# Penetration depth of a pure superconductor with a specular surface

I want the depth to which a weak static magnetic field enters a superconductor when the current responds to the vector potential over a finite distance. The result I am after has two parts: an integral for the penetration depth $\lambda$ that holds for any ratio of the two lengths in the problem, and its closed form when the coherence length is large,

$$\lambda_\infty=\frac{8}{9}\left(\frac{\sqrt3}{2\pi}\right)^{1/3}\left(\xi_0\lambda_L^2\right)^{1/3}.$$

I also work out the first correction to this form, so that I can judge the limit at finite $\xi_0/\lambda_L$.

## 1. Premises and conventions

I use SI units. The superconductor fills $x>0$, with vacuum at $x<0$. The field is parallel to the surface, $\mathbf B=B(x)\,\hat{\mathbf z}$, with $B(0)=B_0$. I describe it by $\mathbf A=A(x)\,\hat{\mathbf y}$, so that

$$B=\frac{dA}{dx},\qquad \nabla\cdot\mathbf A=0,\qquad A_x=0 .$$

I take $A$ to be integrable over $x>0$ and to vanish deep inside. This fixes the additive constant in $A$.

My definition of the penetration depth is

$$\lambda=\frac{1}{B_0}\int_0^\infty B(x)\,dx=\frac{A(\infty)-A(0)}{B_0}=-\frac{A(0)}{B_0}. \tag{1}$$

It needs no assumption about the shape of the decay. For $B=B_0e^{-x/\ell}$ it returns $\ell$.

**Bulk response.** I assume Pippard's linear relation for a pure, isotropic metal:

$$\mathbf j(\mathbf r)=-\frac{3}{4\pi\xi_0\mu_0\lambda_L^2}\int d^3R\;\frac{\mathbf R\,[\mathbf R\cdot\mathbf A(\mathbf r+\mathbf R)]}{R^4}\,e^{-R/\xi_0}.$$

Here $\xi_0$ is the coherence length and $\lambda_L$ the London depth. Both are constants of the model. With $\mathbf R=R\,\mathbf n$ and $d^3R=R^2\,dR\,d\Omega$ the relation becomes a sum over straight paths that leave $\mathbf r$:

$$\mathbf j(\mathbf r)=-\frac{3}{4\pi\xi_0\mu_0\lambda_L^2}\int d\Omega\;\mathbf n\int_0^\infty dR\;e^{-R/\xi_0}\,\mathbf n\cdot\mathbf A(\mathbf r+R\mathbf n). \tag{2}$$

I check the prefactor with a uniform $\mathbf A$. The radial integral gives $\xi_0$, and $\int d\Omega\,n_y^2=4\pi/3$, so $\mathbf j=-\mathbf A/(\mu_0\lambda_L^2)$. This is the London relation.

**Surface.** I assume specular reflection. A path that meets the surface continues with $n_x$ reversed and $n_y,n_z$ unchanged. In (2), $R$ then means the length measured along the reflected path, and the factor $\mathbf n\cdot\mathbf A$ is taken with the local direction of the path.

## 2. Why the even continuation is right

Take a point at depth $x>0$ and a path with starting direction $\mathbf n$. If $n_x\ge0$, the path never meets the surface, and its depth after a length $R$ is $x+Rn_x$. If $n_x<0$, it meets the surface once, at $R=x/|n_x|$. Beyond that length its depth is $-(x+Rn_x)$. Both cases are covered by

$$\text{depth}=|x+Rn_x| .$$

The local direction after reflection is $\mathbf n'=(-n_x,n_y,n_z)$. Since $\mathbf A$ points along $y$,

$$\mathbf n'\cdot\mathbf A=n_yA=\mathbf n\cdot\mathbf A .$$

Reflection therefore changes neither the projection of $\mathbf A$ nor the weight $e^{-R/\xi_0}$. The current is the one that an unbounded metal would carry in the potential

$$A(-x)=A(x). \tag{3}$$

The components $j_x$ and $j_z$ contain $n_xn_y$ and $n_zn_y$. Under $n_y\to-n_y$ these are odd, while the rest of the integrand is unchanged, so both components vanish. What remains is $j_y=j(x)$, and no current crosses the surface.

## 3. The kernel in wave-number space

With (3) the response is a convolution on the whole line, so a plane wave passes through it with a factor. I put $A=e^{iqx}$ into the $y$ component of (2) and define $K(q)$ by

$$\mu_0\,j=-K(q)\,A .$$

I measure the polar angle from the $x$ axis and write $u=n_x$, so $n_y^2=(1-u^2)\cos^2\varphi$. The azimuthal integral is $\int_0^{2\pi}\cos^2\varphi\,d\varphi=\pi$. This leaves

$$K(q)=\frac{3}{4\xi_0\lambda_L^2}\int_{-1}^{1}du\,(1-u^2)\int_0^\infty dR\;e^{-R/\xi_0}e^{iqRu}.$$

The radial integral equals $\xi_0/(1-iq\xi_0u)$. Its imaginary part is odd in $u$ and cancels. The real part is $\xi_0/(1+q^2\xi_0^2u^2)$. With $s=q\xi_0$,

$$K(q)=\frac{g(s)}{\lambda_L^2},\qquad g(s)=\frac34\int_{-1}^{1}\frac{1-u^2}{1+s^2u^2}\,du. \tag{4}$$

To do the last integral I split the integrand:

$$\frac{1-u^2}{1+s^2u^2}=-\frac1{s^2}+\left(1+\frac1{s^2}\right)\frac{1}{1+s^2u^2}.$$

Since $\int_{-1}^1du/(1+s^2u^2)=(2/s)\arctan s$, I get

$$g(s)=\frac{3}{2s^3}\left[(1+s^2)\arctan s-s\right]. \tag{5}$$

Three properties follow from (4) and (5) for $s>0$:

- $g(s)>0$, because the integrand in (4) is positive inside the interval.
- $g$ decreases with $s$, from $g(0)=1$.
- For $s\to\infty$, $\arctan s\to\pi/2$ and $s\,g(s)\to 3\pi/4$.

The third property gives the kernel at large wave number:

$$K(q)\to\frac{3\pi}{4\,\xi_0\lambda_L^2\,q}\qquad(q\xi_0\to\infty). \tag{6}$$

## 4. Field equation and the integral for the depth

For a static field, Ampère's law gives $-dB/dx=\mu_0j$, hence

$$\frac{d^2A}{dx^2}=-\mu_0\,j\qquad(x>0).$$

The even continuation obeys the same equation at $x<0$. At $x=0$ it has a kink: the slope is $-B_0$ on the left and $+B_0$ on the right. The jump in slope is $2B_0$, so on the whole line, in the sense of distributions,

$$\frac{d^2A}{dx^2}=-\mu_0\,j+2B_0\,\delta(x). \tag{7}$$

I use the convention

$$\tilde A(q)=\int_{-\infty}^{\infty}A(x)e^{-iqx}dx,\qquad A(x)=\frac1{2\pi}\int_{-\infty}^{\infty}\tilde A(q)e^{iqx}dq .$$

Equation (7) becomes $-q^2\tilde A=K\tilde A+2B_0$, so

$$\tilde A(q)=-\frac{2B_0}{q^2+K(q)} .$$

The denominator is positive at every real $q$ and grows as $q^2$, so $\tilde A$ is integrable and the inversion at $x=0$ is allowed. Because $K$ is even,

$$A(0)=-\frac{2B_0}{\pi}\int_0^\infty\frac{dq}{q^2+K(q)} .$$

With (1) this is the first result:

$$\boxed{\;\lambda=\frac2\pi\int_0^\infty\frac{dq}{q^2+K(q)}\;} \tag{8}$$

**Check of the factor and the sign.** Let $\xi_0/\lambda_L\to0$ at fixed $\lambda_L$. With $q=t/\lambda_L$,

$$\lambda=\frac{2\lambda_L}{\pi}\int_0^\infty\frac{dt}{t^2+g(t\xi_0/\lambda_L)} .$$

For $\xi_0\le\lambda_L$ the decrease of $g$ gives $g(t\xi_0/\lambda_L)\ge g(t)$. The integrand then stays below $1/(t^2+g(t))$, which is integrable. By dominated convergence I may set $g\to1$ under the integral, and $\int_0^\infty dt/(t^2+1)=\pi/2$ gives $\lambda\to\lambda_L$, as local electrodynamics requires.

## 5. Scaling for a large coherence length

Equation (6) suggests a natural wave number $a$:

$$a^3=\frac{3\pi}{4\,\xi_0\lambda_L^2},\qquad p=a\,\xi_0,\qquad p^3=\frac{3\pi}{4}\,\frac{\xi_0^2}{\lambda_L^2}. \tag{9}$$

So $p\to\infty$ is the same statement as $\xi_0/\lambda_L\to\infty$. I also define

$$h(s)=\frac{4}{3\pi}\,s\,g(s). \tag{10}$$

Now I put $q=at$. From (9), $1/\lambda_L^2=4\xi_0a^3/(3\pi)$, and therefore

$$\frac{K(at)}{a^2}=\frac{4}{3\pi}\,p\,g(pt)=\frac{h(pt)}{t}.$$

Equation (8) turns into

$$\lambda=\frac{2}{\pi a}\,I(p),\qquad I(p)=\int_0^\infty\frac{t\,dt}{t^3+h(pt)}. \tag{11}$$

No approximation has been made so far.

I need to know how $h$ behaves. Substituting $v=su$ in (4) gives

$$h(s)=\frac1\pi\int_{-s}^{s}\frac{1-v^2/s^2}{1+v^2}\,dv .$$

When $s$ grows, the range widens and the integrand rises at each fixed $v\neq0$. So $h$ increases, from $h(0)=0$ to the limit $h(\infty)=1$ that follows from $s\,g\to3\pi/4$.

**Taking the limit under the integral.** For $p\ge1$, monotonicity gives $h(pt)\ge h(t)$, so

$$\frac{t}{t^3+h(pt)}\le\frac{t}{t^3+h(t)} .$$

The right-hand side tends to $3\pi/4$ as $t\to0$, since $h(t)/t\to4/(3\pi)$, and it falls as $1/t^2$ at large $t$. It is integrable and does not depend on $p$. Dominated convergence then allows $h\to1$:

$$I(p)\to I_\infty=\int_0^\infty\frac{t\,dt}{1+t^3}\qquad(p\to\infty).$$

This step covers the small wave numbers, where (6) does not describe $K$.

## 6. The integral and the closed form

The substitution $t\to1/t$ shows that

$$\int_0^\infty\frac{t\,dt}{1+t^3}=\int_0^\infty\frac{dt}{1+t^3},$$

so each equals half of their sum. Since $1+t^3=(1+t)(1-t+t^2)$,

$$2I_\infty=\int_0^\infty\frac{dt}{1-t+t^2}=\frac{2}{\sqrt3}\left[\arctan\frac{2t-1}{\sqrt3}\right]_0^\infty=\frac{2}{\sqrt3}\left(\frac\pi2+\frac\pi6\right)=\frac{4\pi}{3\sqrt3}.$$

Hence $I_\infty=2\pi/(3\sqrt3)$, and (11) gives

$$\lambda_\infty=\frac{2}{\pi a}\,\frac{2\pi}{3\sqrt3}=\frac{4}{3\sqrt3\,a}=\frac{4}{3\sqrt3}\left(\frac{4}{3\pi}\right)^{1/3}\left(\xi_0\lambda_L^2\right)^{1/3}. \tag{12}$$

To bring the prefactor to the form stated at the start I compare cubes:

$$\frac{64}{81\sqrt3}\cdot\frac{4}{3\pi}=\frac{256}{243\sqrt3\,\pi},\qquad \frac{512}{729}\cdot\frac{\sqrt3}{2\pi}=\frac{256\sqrt3}{729\,\pi}=\frac{256}{243\sqrt3\,\pi}.$$

They agree, and both prefactors are positive. So

$$\boxed{\;\lambda_\infty=\frac89\left(\frac{\sqrt3}{2\pi}\right)^{1/3}\left(\xi_0\lambda_L^2\right)^{1/3}\;} \tag{13}$$

with a numerical prefactor of 0.579.

The condition can also be read in terms of the depth itself. From (12), $\lambda_\infty/\xi_0=4/(3\sqrt3\,p)$. A large $p$ therefore means $\xi_0\gg\lambda_\infty$: the field varies over a distance much shorter than the range of the response.

## 7. The first correction

Equation (13) is a limit, and I want the leading deviation at finite $p$. Subtracting the two integrals,

$$I(p)-I_\infty=\int_0^\infty\frac{t\,[1-h(pt)]}{[t^3+h(pt)]\,(1+t^3)}\,dt. \tag{14}$$

Because $h<1$, the right-hand side is positive. The limiting form thus lies below the full depth at every finite $p$.

For the size of the deviation I need $1-h$ at large argument. From (5) and (10), with $\pi/2-\arctan s=\arctan(1/s)$,

$$s\,[1-h(s)]=\frac2\pi\left[s\arctan\frac1s+1-\frac{\arctan s}{s}\right]\to\frac4\pi\qquad(s\to\infty).$$

I multiply (14) by $p$ and write $s=pt$ in the numerator:

$$p\,[I(p)-I_\infty]=\int_0^\infty\frac{s\,[1-h(s)]}{[t^3+h(s)]\,(1+t^3)}\,dt,\qquad s=pt .$$

Again I need an integrable bound that is free of $p$. Dropping $t^3$ in the first bracket gives

$$\frac{s\,[1-h(s)]}{[t^3+h(s)](1+t^3)}\le\frac{m(s)}{1+t^3},\qquad m(s)=\frac{s\,[1-h(s)]}{h(s)} .$$

The function $m$ is continuous for $s>0$. It tends to $3\pi/4$ as $s\to0$ and to $4/\pi$ as $s\to\infty$, so it is bounded by some constant $M$. The bound $M/(1+t^3)$ is integrable, and dominated convergence gives

$$p\,[I(p)-I_\infty]\to\frac4\pi\int_0^\infty\frac{dt}{(1+t^3)^2}.$$

The remaining integral follows from a derivative:

$$\frac{d}{dt}\,\frac{t}{1+t^3}=\frac{3}{(1+t^3)^2}-\frac{2}{1+t^3}.$$

The function $t/(1+t^3)$ vanishes at both ends, so

$$\int_0^\infty\frac{dt}{(1+t^3)^2}=\frac23\int_0^\infty\frac{dt}{1+t^3}=\frac23I_\infty .$$

Dividing by $I_\infty$, I obtain

$$\lambda=\lambda_\infty\left[1+\frac{8}{3\pi p}+o\!\left(\frac1p\right)\right],\qquad p=\left(\frac{3\pi}{4}\right)^{1/3}\left(\frac{\xi_0}{\lambda_L}\right)^{2/3}. \tag{15}$$

The relative correction falls as $(\lambda_L/\xi_0)^{2/3}$.

## 8. Numerical illustration: a model of pure aluminium

I model a thick layer of pure aluminium, a wiring metal, as the half-space above. The two lengths are assumed parameters: $\lambda_L=$ 16 nm and $\xi_0=$ 1600 nm. The depths below belong to this model.

First the scaling parameter. Equation (9) gives $p=$ 28.7. The combination in (13) is

$$\left(\xi_0\lambda_L^2\right)^{1/3}=74.3\ \text{nm},$$

and the extreme anomalous limit is

$$\lambda_\infty=43.0\ \text{nm}.$$

This is 2.69 times the London depth and 0.0269 of the coherence length.

The correction term $8/(3\pi p)$ equals 0.0296. With it, (15) without its remainder gives 44.2 nm.

Finally I evaluate (11) numerically with the full kernel (5). Below $t=$ 1.00 × 10⁻⁶ I replace the integrand by its small-$t$ value $3\pi/(4p)$, which avoids the cancellation in (5). The result is

$$\lambda=44.3\ \text{nm}.$$

The limiting form (13) lies below this by 3.09 percent, with the sign that (14) demands. The corrected form (15) agrees with the full integral to within half a percent. For these assumed lengths, the model's penetration depth is 44.3 nm.

How quickly does the depth approach its limiting form as the coherence length grows? The plot compares the full integral (11) with the limit (13) and with (15) without its remainder, as functions of $\xi_0$ at fixed $\lambda_L=$ 16 nm. The limiting form starts well below the full depth, even below $\lambda_L$, and closes the gap slowly, while the corrected form joins the full curve much earlier.

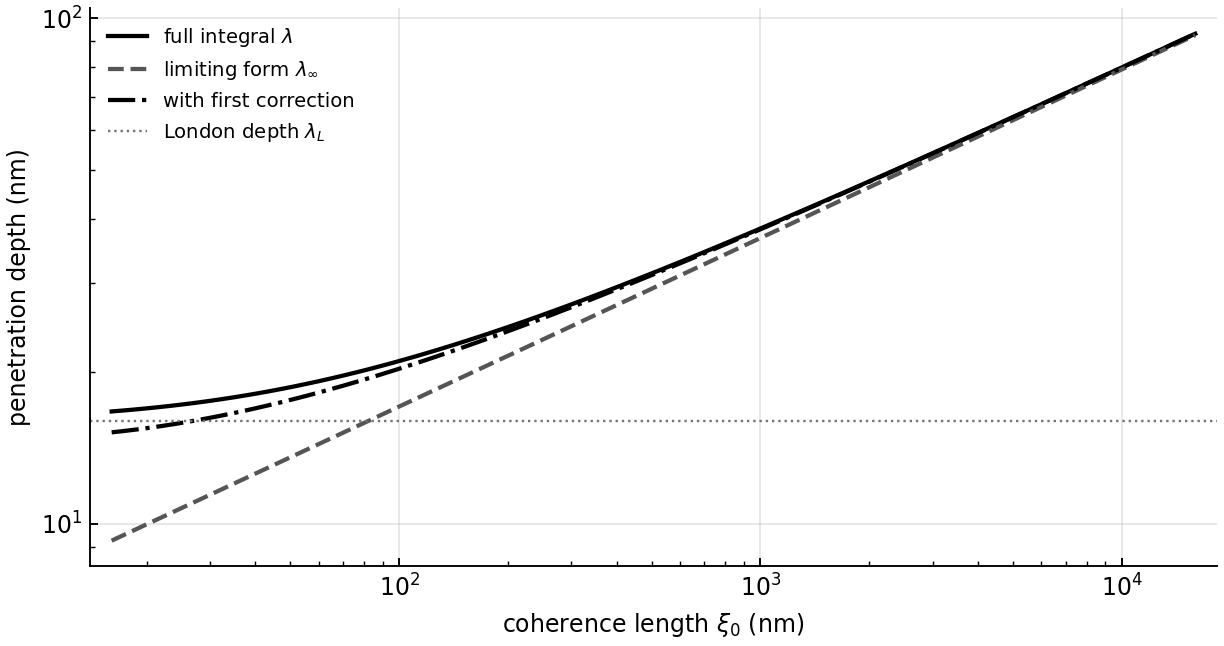

